# Source inductance as a shift of the optimum noise impedance

An inductor $L_s$ between the source terminal of a field-effect transistor and ground changes the input impedance and the optimum source impedance for noise in different ways. For a transistor without gate-drain capacitance $C_{gd}$ and without output conductance $g_{ds}$, and for a lossless inductor,

$$F'_{\min}=F_{\min},\qquad g_n'=g_n,\qquad Z'_{\rm opt}=Z_{\rm opt}-j\omega L_s,$$

$$Z'_{\rm in}=Z_{\rm in}+j\omega L_s+\omega_T L_s,\qquad \omega_T=\frac{g_m}{C_{gs}} .$$

Primes mark quantities with the inductor in place. Two derivations follow, one from the currents of the circuit and one from correlation matrices. The results are then used to size the input of a model GaAs pHEMT amplifier at 12 GHz.

## Conventions and model

Phasors vary as $e^{j\omega t}$. Angle brackets denote mean squares and mean products of noise phasors in a narrow band $\Delta f$. The signal source has an emf $E$ and an impedance $Z_s=R_s+jX_s$ with $R_s>0$. Its resistance is at the reference temperature $T_0=$ 290 K, so its own noise emf $e_s$ has $\langle|e_s|^2\rangle=4kT_0R_s\Delta f$. The noise factor $F$ is the total output noise power divided by the part that $e_s$ causes. The noise parameters are defined by

$$F=F_{\min}+\frac{g_n}{R_s}\,|Z_s-Z_{\rm opt}|^2,\qquad Z_{\rm opt}=R_{\rm opt}+jX_{\rm opt}. \tag{1}$$

Here $g_n$ is the noise conductance. Both derivations obtain this form as they go.

Between gate and source lies a resistance $R_i$ in series with the capacitance $C_{gs}$, and the voltage across $C_{gs}$ controls the drain current through a real transconductance $g_m$. The currents $I_g$ and $I_d$ flow into gate and drain. With $C_{gd}=g_{ds}=0$,

$$V_{gs}=Z_gI_g+e_g,\qquad I_d=hI_g+i_d, \tag{2}$$

$$Z_g=R_i+\frac{1}{j\omega C_{gs}},\qquad h=\frac{g_m}{j\omega C_{gs}}=\frac{\omega_T}{j\omega}. \tag{3}$$

The emf $e_g$ and the current $i_d$ represent the noise of the transistor. They may be correlated, and they are independent of $e_s$. A noisy linear two-port is described by two such sources, so (2) does not restrict the physical origin of the noise. Without the inductor, the input impedance is $Z_{\rm in}=Z_g$. The abbreviation $X=\omega L_s$ is used below.

## First derivation: currents in the feedback loop

### Output current

The gate and drain currents both return through the inductor, so the source terminal sits at the voltage $jX(I_g+I_d)$. The input loop gives

$$E+e_s=Z_sI_g+V_{gs}+jX(I_g+I_d).$$

Insert (2) and collect the terms in $I_g$:

$$E+e_s-e_g-jX\,i_d=D\,I_g,\qquad D=Z_s+Z_g+jX+jXh .$$

The last term of $D$ is real, because

$$jXh=j\omega L_s\,\frac{\omega_T}{j\omega}=\omega_TL_s .$$

The impedance that the source drives is $D-Z_s$. This proves

$$Z'_{\rm in}=Z_g+j\omega L_s+\omega_TL_s. \tag{4}$$

The drain current is

$$I_d=\frac{h}{D}\,(E+e_s-e_g-jX\,i_d)+i_d
=\frac{h}{D}\left[E+e_s-e_g+\left(\frac{D}{h}-jX\right)i_d\right].$$

Now $D/h=(Z_s+Z_g+jX)/h+jX$. The term $jX$ cancels, which leaves

$$I_d=\frac{h}{D}\left[E+e_s-e_g+\frac{Z_s+jX+Z_g}{h}\,i_d\right]. \tag{5}$$

The feedback changes the common factor $h/D$, which multiplies signal and noise alike. Inside the bracket, the inductor appears in the combination $Z_s+jX$.

### Noise factor

The drain current does not depend on the load voltage, so every contribution to the output power is weighted by the same load resistance. The common factor in (5) drops out of the ratio:

$$F'(Z_s)=1+\frac{\left\langle\left|e_g-(Z_s+jX+Z_g)\,i_d/h\right|^2\right\rangle}{4kT_0R_s\Delta f}. \tag{6}$$

Split $e_g$ into a part proportional to $i_d$ and a part $e_u$ uncorrelated with it:

$$e_g=e_u+\zeta\,\frac{i_d}{h},\qquad \zeta=\frac{h\langle e_gi_d^*\rangle}{\langle|i_d|^2\rangle}.$$

Define

$$r_u=\frac{\langle|e_u|^2\rangle}{4kT_0\Delta f},\qquad
g_n=\frac{\langle|i_d|^2\rangle}{4kT_0\Delta f\,|h|^2},\qquad
Z_c=Z_g-\zeta=R_c+jX_c,$$

and take $r_u>0$ and $g_n>0$. None of these quantities contains $L_s$. Equation (6) becomes

$$F'=1+\frac{r_u+g_n\left[(R_s+R_c)^2+(X_s+X+X_c)^2\right]}{R_s}. \tag{7}$$

### Minimum

For any $R_s>0$, the reactive square is smallest at $X_s=-X_c-X$, where it vanishes. For the resistive part, set

$$R_{\rm opt}=\sqrt{R_c^2+\frac{r_u}{g_n}} .$$

Then $r_u=g_n(R_{\rm opt}^2-R_c^2)$, and

$$r_u+g_n(R_s+R_c)^2=g_n(R_s-R_{\rm opt})^2+2g_nR_s(R_c+R_{\rm opt}).$$

Division by $R_s$ puts (7) into the form

$$F'=1+2g_n(R_c+R_{\rm opt})+\frac{g_n}{R_s}\left[(R_s-R_{\rm opt})^2+(X_s+X+X_c)^2\right]. \tag{8}$$

Comparison with (1) gives $F'_{\min}=1+2g_n(R_c+R_{\rm opt})$, the noise conductance $g_n$, and the optimum $Z'_{\rm opt}=R_{\rm opt}-j(X_c+X)$. Setting $X=0$ gives the parameters of the bare transistor. The first two are the same with and without the inductor, and the optimum differs by $-jX=-j\omega L_s$. This completes the first derivation.

## Second derivation: correlation matrices

### Input-referred sources

This route starts with $g_{ds}>0$, because the impedance matrix then exists, and lets $g_{ds}$ go to zero at the end. A noisy two-port in impedance form obeys

$$v_1=z_{11}i_1+z_{12}i_2+e_1,\qquad v_2=z_{21}i_1+z_{22}i_2+e_2 .$$

The same noise can be placed at the input as a series emf $u$ and a parallel current $a$, so that a noise-free two-port receives $v_1-u$ and $i_1-a$. Comparison of the two descriptions gives $e_2=-z_{21}a$ and $e_1=u-z_{11}a$, hence

$$a=-\frac{e_2}{z_{21}},\qquad u=e_1+z_{11}a. \tag{9}$$

For the transistor, the second equation of (2) acquires the term $g_{ds}V_{ds}$. Solving for the voltages yields

$$z_{11}=Z_g,\quad z_{12}=0,\quad z_{21}=-\frac{h}{g_{ds}},\quad z_{22}=\frac{1}{g_{ds}},\quad e_1=e_g,\quad e_2=-\frac{i_d}{g_{ds}} .$$

Therefore $a=-i_d/h$ and $u=e_g+Z_ga$.

An impedance in the common lead adds to all four elements of the impedance matrix. A lossless inductor adds $jX$ to each and contributes no noise emf. Applying (9) to the new matrix gives

$$a'=\frac{i_d/g_{ds}}{-h/g_{ds}+jX}=\frac{a}{1+\delta},\qquad
\delta=\frac{\omega^2L_sg_{ds}}{\omega_T},\qquad
u'=e_g+(Z_g+jX)a'. \tag{10}$$

As $g_{ds}\to0$ with $i_d$ held fixed, $\delta\to0$ and

$$\begin{pmatrix}u'\\a'\end{pmatrix}=K\begin{pmatrix}u\\a\end{pmatrix},\qquad
K=\begin{pmatrix}1&jX\\0&1\end{pmatrix}. \tag{11}$$

### The minimum as an eigenvalue

Moving $u$ and $a$ into the source circuit produces the equivalent noise emf $u+Z_sa$, apart from its overall sign. Let $C$ be the correlation matrix of the column $(u,a)^T$, divided by $4kT_0\Delta f$:

$$C=\frac{1}{4kT_0\Delta f}\begin{pmatrix}\langle|u|^2\rangle&\langle ua^*\rangle\\ \langle au^*\rangle&\langle|a|^2\rangle\end{pmatrix},\qquad
J=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad
w=\begin{pmatrix}1\\Z_s^*\end{pmatrix}.$$

Then $w^\dagger Cw=\langle|u+Z_sa|^2\rangle/(4kT_0\Delta f)$ and $w^\dagger Jw=2R_s$, so

$$F=1+2\,\frac{w^\dagger Cw}{w^\dagger Jw}. \tag{12}$$

Let $u$ and $a$ be incompletely correlated and non-zero, so that $C$ is positive definite. Minimising $F$ over $R_s>0$ means maximising the ratio $\mu=w^\dagger Jw/w^\dagger Cw$. Its maximum over non-zero vectors is the larger root of

$$Jw=\mu Cw. \tag{13}$$

The product of the two roots is $\det J/\det C=-1/\det C<0$, so one root, $\mu_1$, is positive. Its eigenvector satisfies $w^\dagger Jw=2\,{\rm Re}(w_1^*w_2)>0$. Its first component is therefore non-zero and can be scaled to 1. The second component is then $Z_{\rm opt}^*$ with $R_{\rm opt}>0$, and

$$F_{\min}=1+\frac{2}{\mu_1}.$$

The matrix $C-J/\mu_1$ is Hermitian and annihilates $(1,Z_{\rm opt}^*)^T$. Its lower right element is $C_{22}$. These facts fix it completely:

$$C-\frac{J}{\mu_1}=C_{22}\begin{pmatrix}|Z_{\rm opt}|^2&-Z_{\rm opt}\\-Z_{\rm opt}^*&1\end{pmatrix}.$$

Insertion into (12) reproduces (1) with $g_n=C_{22}$.

### Effect of the inductor

By (11), the inductor changes the correlation matrix to $C'=KCK^\dagger$. Direct multiplication gives

$$KJK^\dagger=\begin{pmatrix}jX&1\\1&0\end{pmatrix}\begin{pmatrix}1&0\\-jX&1\end{pmatrix}=J. \tag{14}$$

Let $w$ solve (13), and put $w'=(K^\dagger)^{-1}w$. Then

$$Jw'=KJK^\dagger w'=KJw=\mu KCw=\mu C'w' .$$

Thus $C'$ has the same eigenvalues relative to $J$ as $C$, and $F_{\min}$ is unchanged. The lower row of $K$ is $(0,1)$, so $C'_{22}=C_{22}$ and $g_n$ is unchanged. The eigenvector becomes

$$w'=\begin{pmatrix}1&0\\jX&1\end{pmatrix}\begin{pmatrix}1\\Z_{\rm opt}^*\end{pmatrix}
=\begin{pmatrix}1\\Z_{\rm opt}^*+jX\end{pmatrix}.$$

Its second component is the conjugate of the new optimum, so $Z'_{\rm opt}=Z_{\rm opt}-jX$.

The input impedance follows from the same impedance matrix. With a load $Z_L$ between drain and ground,

$$Z'_{\rm in}=Z_g+jX-\frac{jX(z_{21}+jX)}{z_{22}+jX+Z_L}
=Z_g+jX+\frac{jX(h-jXg_{ds})}{1+g_{ds}(Z_L+jX)}. \tag{15}$$

For finite $Z_L$ and $g_{ds}\to0$, the last term tends to $jXh=\omega_TL_s$. This completes the second derivation.

## Simultaneous noise and power match

Power match at the input requires $Z_s=Z_{\rm in}'^*$, and noise match requires $Z_s=Z'_{\rm opt}$. The two agree if $Z'_{\rm opt}-Z_{\rm in}'^*$ vanishes. With the results above,

$$Z'_{\rm opt}-Z_{\rm in}'^*=Z_{\rm opt}-Z_{\rm in}^*-\omega_TL_s. \tag{16}$$

The terms in $j\omega L_s$ cancel. The inductor removes a positive real difference between $Z_{\rm opt}$ and $Z_{\rm in}^*$ and leaves an imaginary difference as it was. A simultaneous match therefore requires

$$X_{\rm opt}=\frac{1}{\omega C_{gs}},\qquad L_s=\frac{R_{\rm opt}-R_i}{\omega_T}. \tag{17}$$

The first condition belongs to the transistor. It is met if $e_g$ is the thermal noise of $R_i$ at $T_0$ and is uncorrelated with $i_d$. Then $\zeta=0$, $r_u=R_i$ and $Z_c=Z_g$. Write $\langle|i_d|^2\rangle=4kT_0g_d\Delta f$, which defines the drain noise conductance $g_d$. The noise parameters of this model are

$$g_n=g_d\left(\frac{\omega}{\omega_T}\right)^2,\quad
R_{\rm opt}=\sqrt{R_i^2+\frac{R_i}{g_n}},\quad
X_{\rm opt}=\frac{1}{\omega C_{gs}},\quad
F_{\min}=1+2g_n(R_i+R_{\rm opt}). \tag{18}$$

Since $R_{\rm opt}>R_i$, the inductance in (17) is positive.

The gate width $W$ provides the second free parameter. Let $C_{gs}$, $g_m$ and $g_d$ be proportional to $W$, and $R_i$ to $1/W$. Then $\omega_T$ is independent of $W$, $g_n$ grows as $W$, and $R_{\rm opt}$ falls as $1/W$. The products in $F_{\min}$ stay fixed. The width can thus set $R_{\rm opt}$ equal to the system resistance $R_0$ without a change of $F_{\min}$:

$$W=\frac{1}{R_0}\sqrt{(R_iW)^2+\frac{R_iW}{g_n/W}} . \tag{19}$$

The right side contains the width-independent quantities $R_iW$ and $g_n/W$.

The remaining reactance is supplied by a lossless inductor $L_g$ in series with the gate. It turns the source impedance seen by the transistor into $R_0+j\omega L_g$ and adds no noise. Equating this to $Z'_{\rm opt}$ gives

$$L_g=\frac{1}{\omega^2C_{gs}}-L_s. \tag{20}$$

## Sizing the input at 12 GHz

Take a model pHEMT with these assumed parameters per gate width: $C_{gs}/W=$ 1 pF/mm, $g_m/W=$ 500 mS/mm, $g_d/W=$ 200 mS/mm, and $R_iW=$ 0.8 Ω mm. The system resistance is $R_0=$ 50 Ω. The numbers below are properties of this model.

The cutoff frequency is $\omega_T/2\pi=$ 79.6 GHz. Equation (19) gives $W=$ 266 µm, so that $C_{gs}=$ 0.266 pF, $R_i=$ 3.01 Ω and $g_n=$ 1.21 mS. From (17) and (20),

- source inductance: $L_s=$ 0.0940 nH;
- gate inductance: $L_g=$ 0.568 nH.

The table compares the same transistor without and with the source inductor. Its last row is the fraction of the available source power accepted by the input when the source impedance is the respective noise optimum. This fraction is $4R_s\,{\rm Re}Z_{\rm in}/|Z_s+Z_{\rm in}|^2$.

| Quantity | Without $L_s$ | With $L_s$ |
|---|---:|---:|
| Re $Z_{\rm in}$ (Ω) | 3.01 | 50 |
| Im $Z_{\rm in}$ (Ω) | −49.9 | −42.8 |
| $R_{\rm opt}$ (Ω) | 50 | 50 |
| $X_{\rm opt}$ (Ω) | 49.9 | 42.8 |
| $10\log_{10}F_{\min}$ (dB) | 0.524 | 0.524 |
| Accepted power (%) | 21.4 | 100 |

The minimum noise factor corresponds to a noise temperature $T_0(F_{\min}-1)=$ 37.2 K in both columns.

The source inductance $L_s$ is varied in the plot of accepted power, while the frequency of 12 GHz and the gate width of 266 µm are held fixed and the source impedance follows $Z'_{\rm opt}$. The accepted power rises from 21.4 % without the inductor to a maximum of 100 % at $L_s=$ 0.0940 nH, then falls more slowly as ${\rm Re}\,Z'_{\rm in}$ exceeds $R_{\rm opt}$. The noise factor equals $F_{\min}$ along the whole curve.

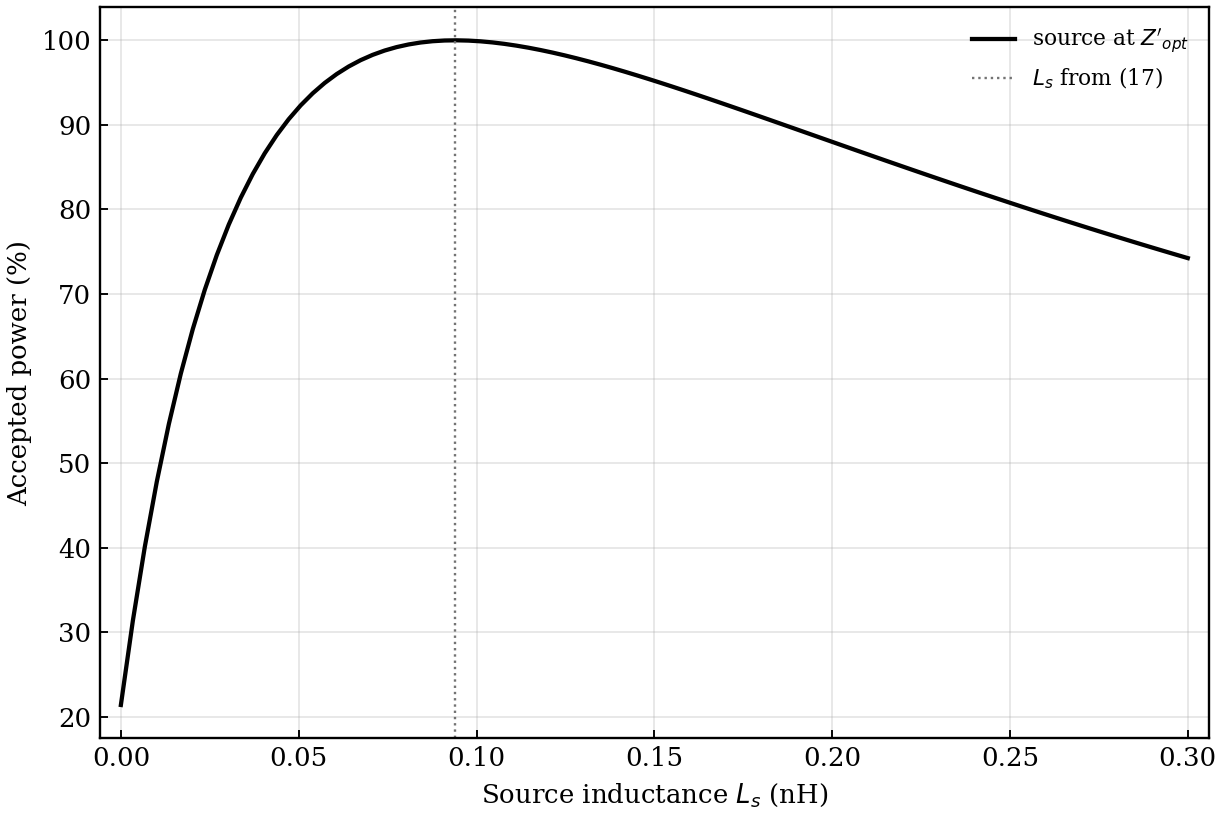

If the source impedance were left at the old value $Z_{\rm opt}$ after the inductor is inserted, (1) would give an excess noise factor

$$\Delta F=\frac{g_n(\omega L_s)^2}{R_{\rm opt}},$$

which is 0.00121 for this model. Changing the source impedance to $Z'_{\rm opt}$ removes this excess.

## What each route assumes

Both routes assume a linear transistor with $C_{gd}=0$, a lossless source inductor, and a signal source whose noise is independent of the transistor noise. Inserting the inductor must leave the bias point and the internal noise sources unchanged. Both allow arbitrary correlation between $e_g$ and $i_d$, short of complete correlation. The real increment $\omega_TL_s$ also requires that $g_m$ be real and that it act on the voltage across $C_{gs}$, since this makes $jXh$ real.

The first route sets $g_{ds}=0$ from the start. This makes the drain current independent of the drain voltage, so that the loop equation closes without a load. It needs no impedance matrix and no limit. Its central step is the cancellation that leads to (5), and it finds the optimum by completing squares.

The second route requires an impedance matrix, hence $g_{ds}>0$ at first, and then a limit with $i_d$ held fixed and $Z_L$ finite. It also requires a positive definite correlation matrix. Its central step is the invariance (14), which preserves the eigenvalues and shifts the eigenvector.

The second route also shows how $g_{ds}$ enters. By (10), a finite value divides the noise conductance by $(1+\delta)^2$. For an assumed $g_{ds}/W=$ 20 mS/mm in the sized transistor, $\delta=$ 0.00568.

The simultaneous match needs more than the shift itself. It requires the reactance condition in (17), which the uncorrelated noise model (18) fulfils. The choice of width for a given $R_0$ also uses the scaling of the circuit elements with $W$.